# Appendix A. Local exchange potentials for electron scattering from a closed-shell atom

## A.1 Premises and the nonlocal equation

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in Bohr radii $a_0$ and energies in hartrees. The projectile is an electron of energy $E=k^2/2>0$, and every potential is a potential energy of that electron. Three premises underlie both local potentials.

1. The Hamiltonian is nonrelativistic, with Coulomb interactions and a fixed point nucleus of charge $Z$.
2. The target is a neutral atom with closed subshells, described by $Z/2$ doubly occupied, bound Hartree–Fock orbitals $\varphi_j$. The scattering state is a single determinant of these frozen orbitals and one continuum orbital $\psi$ (the static-exchange approximation).
3. Inside the exchange integral, $\psi$ is locally plane: $\psi(\mathbf r+\mathbf s)=\psi(\mathbf r)\,e^{i\mathbf K\cdot\mathbf s}$, with a real local wave vector $\mathbf K(\mathbf r)$.

The density matrix for one spin direction and the total electron density are

$$
\gamma(\mathbf r,\mathbf r')=\sum_j\varphi_j(\mathbf r)\varphi_j^*(\mathbf r'),\qquad \rho(\mathbf r)=2\gamma(\mathbf r,\mathbf r).
$$

Normalise $\psi$ in a large box and take it orthogonal to the $\varphi_j$. By the Slater–Condon rules, the part of the energy that depends on $\psi$ is

$$
\Big\langle\psi\Big|-\tfrac12\nabla^2-\frac Zr\Big|\psi\Big\rangle+\iint\frac{|\psi(\mathbf r)|^2\rho(\mathbf r')-\psi^*(\mathbf r)\gamma(\mathbf r,\mathbf r')\psi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
$$

The direct term contains both electrons of each orbital. The exchange term contains one of them, because the spin overlap vanishes for the electron whose spin is opposite to that of the projectile. Variation with respect to $\psi^*$ at fixed norm, with multiplier $E$, gives

$$
\left[-\tfrac12\nabla^2+V_s\right]\psi(\mathbf r)-\int\frac{\gamma(\mathbf r,\mathbf r')\psi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'=E\psi(\mathbf r),\tag{A1}
$$

where the static potential is

$$
V_s(\mathbf r)=-\frac Zr+\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.
$$

The operator in (A1) is the Hermitian Fock operator of the target. The $\varphi_j$ are its eigenfunctions with negative eigenvalues, so a solution with $E>0$ is orthogonal to them without further multipliers.

By Unsöld's theorem the density of closed subshells is spherical. A shell of charge at radius $r'$ then contributes to $V_s$ with the weight $1/\max(r,r')$. Inserting the neutrality condition $Z=4\pi\int_0^\infty\rho\,r'^2dr'$ cancels the contribution of the shells inside $r$ and leaves

$$
V_s(r)=-\frac{4\pi}{r}\int_r^\infty\rho(r')\,r'(r'-r)\,dr'\le 0.\tag{A2}
$$

Hence $D\equiv E-V_s$ is positive at every radius.

## A.2 Reduction to a local potential

Put $\mathbf r'=\mathbf r+\mathbf s$ in the exchange integral of (A1). The bound orbitals decay, so inserting a factor $e^{-\lambda s}$ and letting $\lambda\to0^+$ leaves the integral unchanged. We keep this factor while approximating the integrand and take the limit last. Premise 3 brings $\psi(\mathbf r)$ outside the integral, and the exchange term becomes $V_{\rm ex}(\mathbf r)\psi(\mathbf r)$ with

$$
V_{\rm ex}(\mathbf r)=-\lim_{\lambda\to0^+}\int\gamma(\mathbf r,\mathbf r+\mathbf s)\,\frac{e^{i\mathbf K\cdot\mathbf s-\lambda s}}{s}\,d^3s.\tag{A3}
$$

To evaluate it we need the Fourier transform of the Coulomb kernel. The integral of $e^{i\mathbf q\cdot\mathbf s}$ over the directions of $\mathbf s$ is $4\pi\sin(qs)/(qs)$, so for $q>0$

$$
\int\frac{e^{i\mathbf q\cdot\mathbf s-\lambda s}}{s}\,d^3s=\frac{4\pi}{q}\int_0^\infty e^{-\lambda s}\sin qs\,ds=\frac{4\pi}{q^2+\lambda^2}\;\longrightarrow\;\frac{4\pi}{q^2}.\tag{A4}
$$

Two choices remain: the dependence of $\gamma$ on $\mathbf s$, and the value of $K$. Both forms of $\gamma$ used below are isotropic in $\mathbf s$, which makes (A3) independent of the direction of $\mathbf K$. By linearity, the results then extend to any local superposition of plane waves with the same $K$, including standing waves.

## A.3 The semiclassical potential

The semiclassical form follows from two further premises.

- **S1.** The bound orbitals vary slowly over the length $1/K$, so that $\gamma(\mathbf r,\mathbf r+\mathbf s)$ is replaced by its value $\rho(r)/2$ at $\mathbf s=0$.
- **S2.** The wave number is the classical one in the full local potential, $K^2/2=E-V_s-V_{\rm ex}$.

With S1, equations (A3) and (A4) give

$$
V_{\rm ex}=-\frac\rho2\,\frac{4\pi}{K^2}=-\frac{2\pi\rho}{K^2}.\tag{A5}
$$

Substituting S2 turns this into $V_{\rm ex}=-\pi\rho/(D-V_{\rm ex})$, that is,

$$
V_{\rm ex}^2-DV_{\rm ex}-\pi\rho=0,\qquad V_{\rm ex}=\tfrac12\left[D\pm\sqrt{D^2+4\pi\rho}\right].
$$

The corresponding wave numbers obey $K^2=2(D-V_{\rm ex})=D\mp\sqrt{D^2+4\pi\rho}$. For $\rho>0$ the upper sign makes $K^2$ negative, contrary to premise 3. The lower sign gives the Furness–McCarthy potential,

$$
\boxed{V_{\rm SC}=\tfrac12\left[(E-V_s)-\sqrt{(E-V_s)^2+4\pi\rho}\right]}\tag{A6}
$$

with $K_{\rm SC}^2=D+\sqrt{D^2+4\pi\rho}$. Its range of validity is that of premises 1–3, S1 and S2.

For $4\pi\rho<D^2$ the binomial series of the square root converges, and

$$
V_{\rm SC}=-\frac{\pi\rho}{E-V_s}+\frac{\pi^2\rho^2}{(E-V_s)^3}-\dots\tag{A7}
$$

The first term is the high-energy form. Since $K_{\rm SC}^2>2D$, equation (A5) shows that $-\pi\rho/D<V_{\rm SC}<0$ wherever $\rho>0$. The potential is thus attractive, and shallower than its high-energy form.

## A.4 The free-electron-gas potential

The second form replaces S1 and S2 by the following premises.

- **G1.** Near $\mathbf r$, the occupied orbitals are the plane waves of a uniform gas with the local density $\rho(r)$. They fill a Fermi sphere of radius $k_F$.
- **G2.** The projectile and an electron at the Fermi surface move in the same local potential $W(r)$. The latter electron has total energy $-I$, where $I>0$ is the ionisation energy of the atom.

Each spin direction has $d^3p/(2\pi)^3$ plane-wave states per unit volume, so G1 gives

$$
\gamma(\mathbf r,\mathbf r+\mathbf s)=\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\,e^{-i\mathbf p\cdot\mathbf s},\qquad \rho=\frac{k_F^3}{3\pi^2}.\tag{A8}
$$

Insert this in (A3) and apply (A4) with $\mathbf q=\mathbf K-\mathbf p$. The limit $\lambda\to0^+$ passes under the momentum integral by monotone convergence. With $\mu$ the cosine of the angle between $\mathbf p$ and $\mathbf K$,

$$
V_{\rm ex}=-\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\frac{4\pi}{|\mathbf K-\mathbf p|^2}=-\frac1\pi\int_0^{k_F}p^2dp\int_{-1}^{1}\frac{d\mu}{K^2+p^2-2\mu pK}.
$$

The inner integral equals $(Kp)^{-1}\ln|(K+p)/(K-p)|$, which leaves

$$
V_{\rm ex}=-\frac{1}{\pi K}\int_0^{k_F}p\,\ln\left|\frac{K+p}{K-p}\right|dp.
$$

The logarithm has the derivative $(K+p)^{-1}+(K-p)^{-1}$. Integration by parts, with $(p^2-K^2)/2$ as the antiderivative of $p$, therefore gives

$$
\int p\,\ln\left|\frac{K+p}{K-p}\right|dp=\frac{p^2-K^2}{2}\ln\left|\frac{K+p}{K-p}\right|+Kp.
$$

This function vanishes at $p=0$ and is continuous at $p=K$, so it applies for $K$ on either side of $k_F$. Evaluating it at $p=k_F$ and setting $\eta=K/k_F$ yields

$$
\boxed{V_{\rm FEG}=-\frac2\pi k_FF(\eta),\qquad F(\eta)=\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right|}\tag{A9}
$$

Premise G2 fixes $K$ through the two energy balances $K^2/2+W=k^2/2$ and $k_F^2/2+W=-I$. Subtraction removes $W$:

$$
K_{\rm FEG}^2=k^2+k_F^2+2I,\qquad \eta=\frac{\sqrt{k^2+k_F^2+2I}}{k_F}>1.\tag{A10}
$$

Equations (A9) and (A10) define the Hara potential. Its range of validity is that of premises 1–3, G1 and G2.

## A.5 Relation between the two potentials

For $\eta>1$ the logarithm in (A9) equals $2\sum_{m\ge0}\eta^{-2m-1}/(2m+1)$. On multiplication by $(1-\eta^2)/(4\eta)$, the constant term cancels the $1/2$ in $F$. The remaining powers collect into

$$
F(\eta)=\frac12\sum_{m=1}^\infty\left(\frac1{2m-1}-\frac1{2m+1}\right)\eta^{-2m}=\sum_{m=1}^\infty\frac{\eta^{-2m}}{4m^2-1}.
$$

Using $k_F^3=3\pi^2\rho$, we can write (A9) as

$$
V_{\rm FEG}=-\frac{2\pi\rho}{K_{\rm FEG}^2}\,g(\eta),\qquad g(\eta)=3\eta^2F(\eta)=1+\frac1{5\eta^2}+\dots\tag{A11}
$$

All coefficients in the series for $F$ are positive, so $g$ decreases as $\eta$ grows. At $\eta=1$ the series for $F$ telescopes to $1/2$, and hence $1<g<3/2$ for $\eta>1$. Comparison with (A5) identifies $g$ as the factor supplied by the momenta of the target electrons, which S1 sets to zero. The ratio of the two potentials separates into this factor and the ratio of the squared wave numbers:

$$
\frac{V_{\rm FEG}}{V_{\rm SC}}=g(\eta)\,\frac{K_{\rm SC}^2}{K_{\rm FEG}^2}.\tag{A12}
$$

At fixed $r$ and large $E$, expansion of (A7) and (A11) in $1/E$ gives

$$
V_{\rm SC}=-\frac{\pi\rho}{E}\left[1+\frac{V_s}{E}+O(E^{-2})\right],\qquad
V_{\rm FEG}=-\frac{\pi\rho}{E}\left[1-\frac{I+\tfrac25k_F^2}{E}+O(E^{-2})\right].
$$

In the second expression, $K_{\rm FEG}^{-2}$ contributes $-(I+k_F^2/2)/E$ to the bracket and $g$ contributes $+k_F^2/(5k^2)$. The two potentials share the leading term $-\pi\rho/E$.

At fixed $E$ and large $r$, the quantities $\rho$, $V_s$ and $k_F$ tend to zero. Then $g\to1$, $K_{\rm SC}^2\to2E$ and $K_{\rm FEG}^2\to2(E+I)$. Both potentials fall off in proportion to the density, and their ratio tends to $E/(E+I)$.

## A.6 Illustration: electrons on a model zinc atom at 100 eV

Both potentials are determined by $E$, $\rho$ and $I$. For zinc, with $Z$ = 30, we assume a model density of four nodeless shells, each normalised to its occupation $N_n$:

$$
\rho(r)=\sum_{n=1}^4\frac{N_n(2\zeta_n)^{2n+1}}{4\pi(2n)!}\,r^{2n-2}e^{-2\zeta_nr}.
$$

The assumed occupations are $N_n$ = 2, 8, 18, 2, and the assumed exponents are $\zeta_n$ = 30, 13, 5, 1.5 in units of $1/a_0$. The assumed ionisation energy is $I$ = 9 eV. All results below belong to this model.

With $x_n=2\zeta_nr$, shell $n$ contributes $-N_n[(2n)!\,r]^{-1}\int_{x_n}^\infty y^{2n-1}(y-x_n)e^{-y}dy$ to (A2). The formula $\int_x^\infty y^le^{-y}dy=l!\,e^{-x}\sum_{m=0}^lx^m/m!$ then gives

$$
V_s(r)=-\frac1r\sum_{n=1}^4N_ne^{-x_n}\sum_{m=0}^{2n-1}\left(1-\frac m{2n}\right)\frac{x_n^m}{m!}.
$$

The energy $E$ = 100 eV corresponds to $k$ = 2.71 $a_0^{-1}$. Equations (A6) and (A8)–(A10) yield the following values.

| $r$ ($a_0$) | $\rho$ ($a_0^{-3}$) | $-V_s$ (eV) | $\eta$ | $\pi\rho/D$ (eV) | $-V_{\rm SC}$ (eV) | $-V_{\rm FEG}$ (eV) | $V_{\rm FEG}/V_{\rm SC}$ |
|---|---|---|---|---|---|---|---|
| 0.1 | 277 | 5480 | 1.01 | 116 | 113 | 166 | 1.46 |
| 0.5 | 8.56 | 332 | 1.10 | 46.0 | 42.0 | 39.3 | 0.938 |
| 1 | 0.907 | 43.0 | 1.38 | 14.8 | 13.5 | 10.4 | 0.773 |
| 2 | 0.0130 | 7.87 | 4.02 | 0.280 | 0.279 | 0.263 | 0.943 |
| 4 | 0.00196 | 0.283 | 7.38 | 0.0454 | 0.0453 | 0.0411 | 0.907 |

Equation (A12) accounts for the last column. At $r$ = 0.1 $a_0$ the ratio $K_{\rm SC}^2/K_{\rm FEG}^2$ is 1.01 and $g$ = 1.45, so the Hara potential is the deeper one, mainly through the momenta of the target electrons. At $r$ = 1 $a_0$ the ratio of squared wave numbers is 0.677, which outweighs $g$ = 1.14 and makes the Hara potential the shallower one. At that radius the expansion parameter $4\pi\rho/D^2$ is 0.41, and the high-energy form exceeds $|V_{\rm SC}|$ in magnitude by 9.4%. As $r\to\infty$, the ratio $V_{\rm FEG}/V_{\rm SC}$ tends to $E/(E+I)$ = 0.917.

The ratio $V_{\rm FEG}/V_{\rm SC}$ falls through 1 just inside $r$ = 0.5 $a_0$, as seen in the figure, where it is plotted against $r$ with its two factors from (A12) for $E$ = 100 eV and $I$ = 9 eV. In the core the two squared wave numbers are similar, and $g$ makes the Hara potential the deeper one. Farther out $g$ drops towards 1, so the ratio follows $K_{\rm SC}^2/K_{\rm FEG}^2$ and approaches $E/(E+I)$.

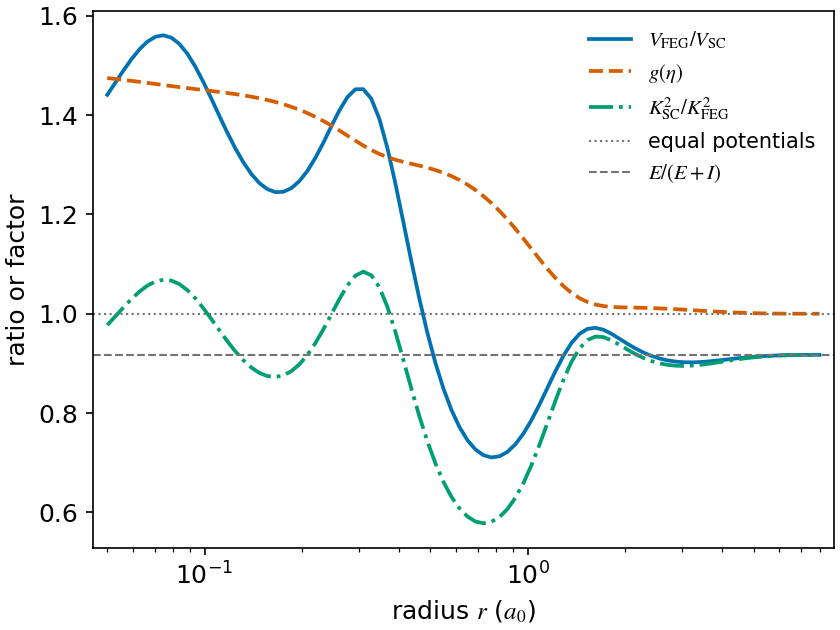

